## Inverse-time outgassing from a flat spectrum of binding energies

First-order desorption from sites whose binding energies are spread evenly between $E_1$ and $E_2$ gives a desorption rate nearly proportional to $1/t$ at times far above the lifetime of the weakest sites and far below that of the strongest. The attempt frequency enters through those two lifetimes and does not appear in the prefactor.

### Premises and conventions

1. At $t=0$ a wall holds $N_0$ molecules, either in total or per unit area. Their binding energies $E$, counted per molecule, are uniformly distributed over $E_1\le E\le E_2$, with $E_2>E_1$. The number in the interval $dE$ is therefore $N_0\,dE/(E_2-E_1)$.
2. The wall is at the constant temperature $T$ from $t=0$ onwards.
3. Each molecule desorbs independently, with the rate constant
$$r(E)=\nu\,e^{-E/k_BT}. \tag{1}$$
The desorption barrier equals the binding energy, and the attempt frequency $\nu$ is the same for all sites.
4. A desorbed molecule does not return. Molecules do not move between sites, and no new ones arrive from the gas or from the bulk.

The desorption rate $R(t)$ is the mean number of molecules leaving per unit time, counted positive. The lifetimes of the weakest and strongest sites are
$$\tau_1=\frac{e^{E_1/k_BT}}{\nu},\qquad \tau_2=\frac{e^{E_2/k_BT}}{\nu},\qquad \frac{\tau_2}{\tau_1}=e^{(E_2-E_1)/k_BT}>1. \tag{2}$$

### The rate at any time

Let $n(E,t)\,dE$ be the mean number of molecules still bound with energies in $dE$. By premises 3 and 4, $\partial n/\partial t=-r(E)\,n$. With the initial value from premise 1, the solution is
$$n(E,t)=\frac{N_0}{E_2-E_1}\,e^{-r(E)t}. \tag{3}$$

The total rate is the sum of $r(E)\,n(E,t)$ over all energies:
$$R(t)=\frac{N_0}{E_2-E_1}\int_{E_1}^{E_2} r(E)\,e^{-r(E)t}\,dE. \tag{4}$$

Substitute $u=r(E)\,t$. From equation (1), $du=-u\,dE/k_BT$, so that
$$r(E)\,dE=\frac{u}{t}\,dE=-\frac{k_BT}{t}\,du.$$
The limits $E_1$ and $E_2$ become $u=t/\tau_1$ and $u=t/\tau_2$. The minus sign reverses their order:
$$R(t)=\frac{N_0k_BT}{(E_2-E_1)\,t}\int_{t/\tau_2}^{t/\tau_1}e^{-u}\,du .$$

The remaining integral is elementary, and
$$R(t)=\frac{N_0k_BT}{(E_2-E_1)\,t}\,f(t),\qquad f(t)=e^{-t/\tau_2}-e^{-t/\tau_1}. \tag{5}$$

Equation (5) holds for every $t>0$ under the four premises. Because $\tau_2>\tau_1$, the factor $f$ lies between 0 and 1.

### The inverse-time window

The deviation of $f$ from 1 is
$$1-f(t)=\left(1-e^{-t/\tau_2}\right)+e^{-t/\tau_1}\le \frac{t}{\tau_2}+e^{-t/\tau_1}, \tag{6}$$
where the inequality uses $1-e^{-x}\le x$ for $x\ge0$. The first term on the right comes from the upper end of the spectrum and the second from the lower end.

Choose a tolerance $\delta$ with $0<\delta<1$. Each term on the right of (6) is at most $\delta/2$ if
$$\tau_1\ln\frac{2}{\delta}\;\le\; t\;\le\;\frac{\delta}{2}\,\tau_2 . \tag{7}$$

In this window $1-\delta\le f<1$, and hence
$$(1-\delta)\,\frac{N_0k_BT}{(E_2-E_1)\,t}\;\le\; R(t)\;<\;\frac{N_0k_BT}{(E_2-E_1)\,t}. \tag{8}$$

This is the inverse-time law with its error bound:
$$R(t)\simeq\frac{N_0k_BT}{(E_2-E_1)\,t},\qquad \tau_1\ll t\ll\tau_2. \tag{9}$$

The window (7) contains at least one time if $\tau_2/\tau_1\ge(2/\delta)\ln(2/\delta)$. By equation (2), this is a condition on the width of the spectrum:
$$E_2-E_1\ge k_BT\,\ln\!\left[\frac{2}{\delta}\ln\frac{2}{\delta}\right]. \tag{10}$$

### Why the attempt frequency drops out

The contribution of energy $E$ to the integral in (4) is proportional to $u\,e^{-u}$ at fixed $t$. Its derivative with respect to $u$, $(1-u)e^{-u}$, vanishes at $u=1$ and changes there from positive to negative. The strongest contribution thus comes from the energy at which $r(E)\,t=1$:
$$E^*(t)=k_BT\ln(\nu t). \tag{11}$$
This energy lies inside the spectrum for $\tau_1<t<\tau_2$.

Written with $E^*$, the variable is $u=e^{-(E-E^*)/k_BT}$. The contribution as a function of energy therefore has a fixed shape, which moves along the energy axis as $\ln(\nu t)$ grows. Its area over an unbounded energy axis is
$$\int_{-\infty}^{\infty}u\,e^{-u}\,dE=k_BT\int_0^\infty e^{-u}\,du=k_BT.$$
A different $\nu$ shifts the emitting energies. Since the density of sites is flat, the shift leaves the rate unchanged within the tolerance $\delta$ if $t$ lies in the window (7) before and after it: both rates then satisfy (8), whose bounds do not contain $\nu$.

The remaining dependence follows from (5). Both lifetimes are proportional to $1/\nu$, so $f$ depends on $\nu$ and $t$ through the product $\nu t$. Define $S=\partial\ln f/\partial\ln t$. Then
$$\frac{\partial\ln R}{\partial\ln\nu}=S,\qquad \frac{\partial\ln R}{\partial\ln t}=-1+S, \tag{12}$$
and differentiating $f$ gives
$$S=\frac{(t/\tau_1)\,e^{-t/\tau_1}-(t/\tau_2)\,e^{-t/\tau_2}}{e^{-t/\tau_2}-e^{-t/\tau_1}}. \tag{13}$$

For $t/\tau_1\to\infty$ at fixed $t/\tau_2$, the terms with $e^{-t/\tau_1}$ vanish and $S\to-t/\tau_2$. The same quantity then measures the sensitivity to the attempt frequency and the departure of the logarithmic slope from $-1$.

### Amount released

Integrating (8) over time from $t_a$ to $t_b$, both inside the window (7), bounds the number $\Delta N$ of molecules released:
$$(1-\delta)\,\frac{N_0k_BT}{E_2-E_1}\ln\frac{t_b}{t_a}\;\le\;\Delta N\;<\;\frac{N_0k_BT}{E_2-E_1}\ln\frac{t_b}{t_a}. \tag{14}$$
Equal ratios of time thus release equal amounts, within the tolerance.

The integral over all times recovers the initial inventory. In (4), each energy contributes $\int_0^\infty r\,e^{-rt}\,dt=1$, so $\int_0^\infty R\,dt=N_0$. Inserting (5) gives the equivalent statement
$$\int_0^\infty\frac{f(t)}{t}\,dt=\frac{E_2-E_1}{k_BT}=\ln\frac{\tau_2}{\tau_1}. \tag{15}$$

### Numerical illustration: HF on a model yttrium oxyfluoride wall

Consider a model yttrium oxyfluoride chamber wall that holds HF at 400 K. Its parameters are assumed: binding energies from $E_1=$ 0.9 eV to $E_2=$ 1.5 eV, an attempt frequency $\nu=$ 10¹³ s⁻¹ and an initial coverage $N_0=$ 10¹⁴ cm⁻². The results below belong to this model.

The thermal energy is $k_BT=$ 0.03447 eV. Equation (2) gives $\tau_1=$ 0.0219 s and $\tau_2=$ 7.93 × 10⁵ s. For a tolerance $\delta=$ 0.05, condition (10) requires a spectrum at least 4.99 $k_BT$ wide. The model spectrum is 17.4 $k_BT$ wide, and the window (7) extends from 0.0806 s to 1.98 × 10⁴ s.

The table compares the full rate (5) with the inverse-time law (9) at two times inside this window.

| Quantity | First time | Second time |
|---|---|---|
| $t$ (s) | 1800 | 18000 |
| $E^*$ (eV), equation (11) | 1.29 | 1.37 |
| Full rate (cm⁻² s⁻¹), equation (5) | 3.184 × 10⁹ | 3.120 × 10⁸ |
| Inverse-time law (cm⁻² s⁻¹), equation (9) | 3.192 × 10⁹ | 3.192 × 10⁸ |
| $1-f$ (%) | 0.23 | 2.2 |

Between the two times, the logarithmic law predicts the release of 13.2 % of the initial HF. Integrating the loss of bound molecules from (3) over the spectrum gives 13.1 %, which lies within the bounds (14).

Time $t$ is varied in the plot of the full rate (5) and the inverse-time law (9), with the temperature fixed at 400 K, the spectrum from 0.9 to 1.5 eV and the initial coverage at 10¹⁴ cm⁻²; the marked lifetimes belong to $\nu=$ 10¹³ s⁻¹. Well between these lifetimes the full rate follows the law, while it levels off at shorter times and drops steeply at longer ones. With the attempt frequency lowered by a factor of 100, the rate is smaller at short times and larger at long times, but in the range between them the curves nearly coincide.

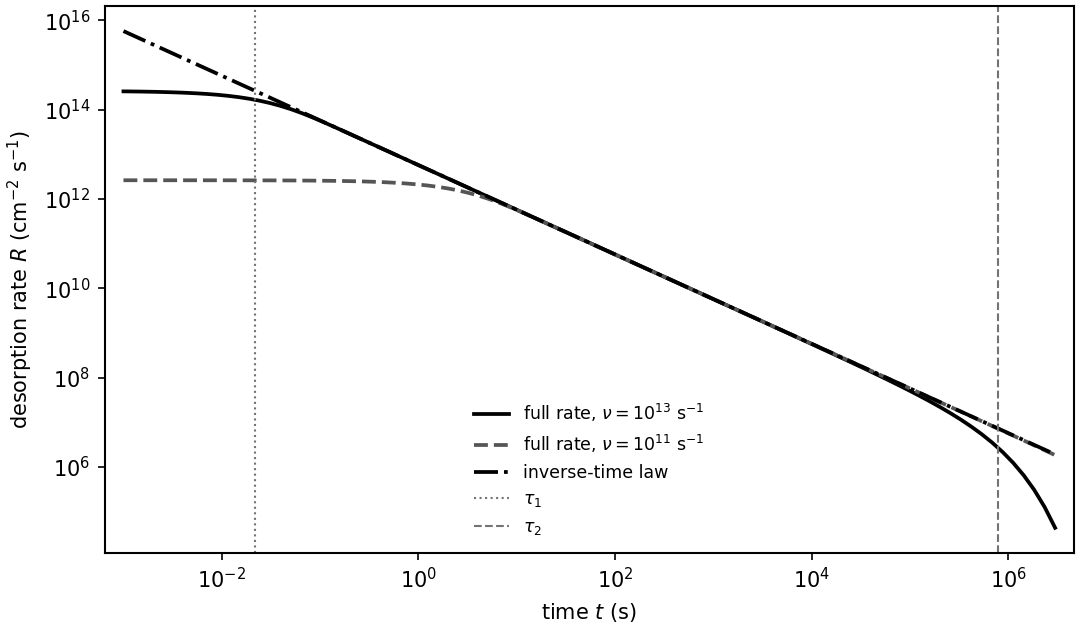

If the attempt frequency is raised tenfold at unchanged binding energies, $E^*$ rises by $k_BT\ln 10=$ 0.0794 eV. The full rate at the first time falls by 2.0 %.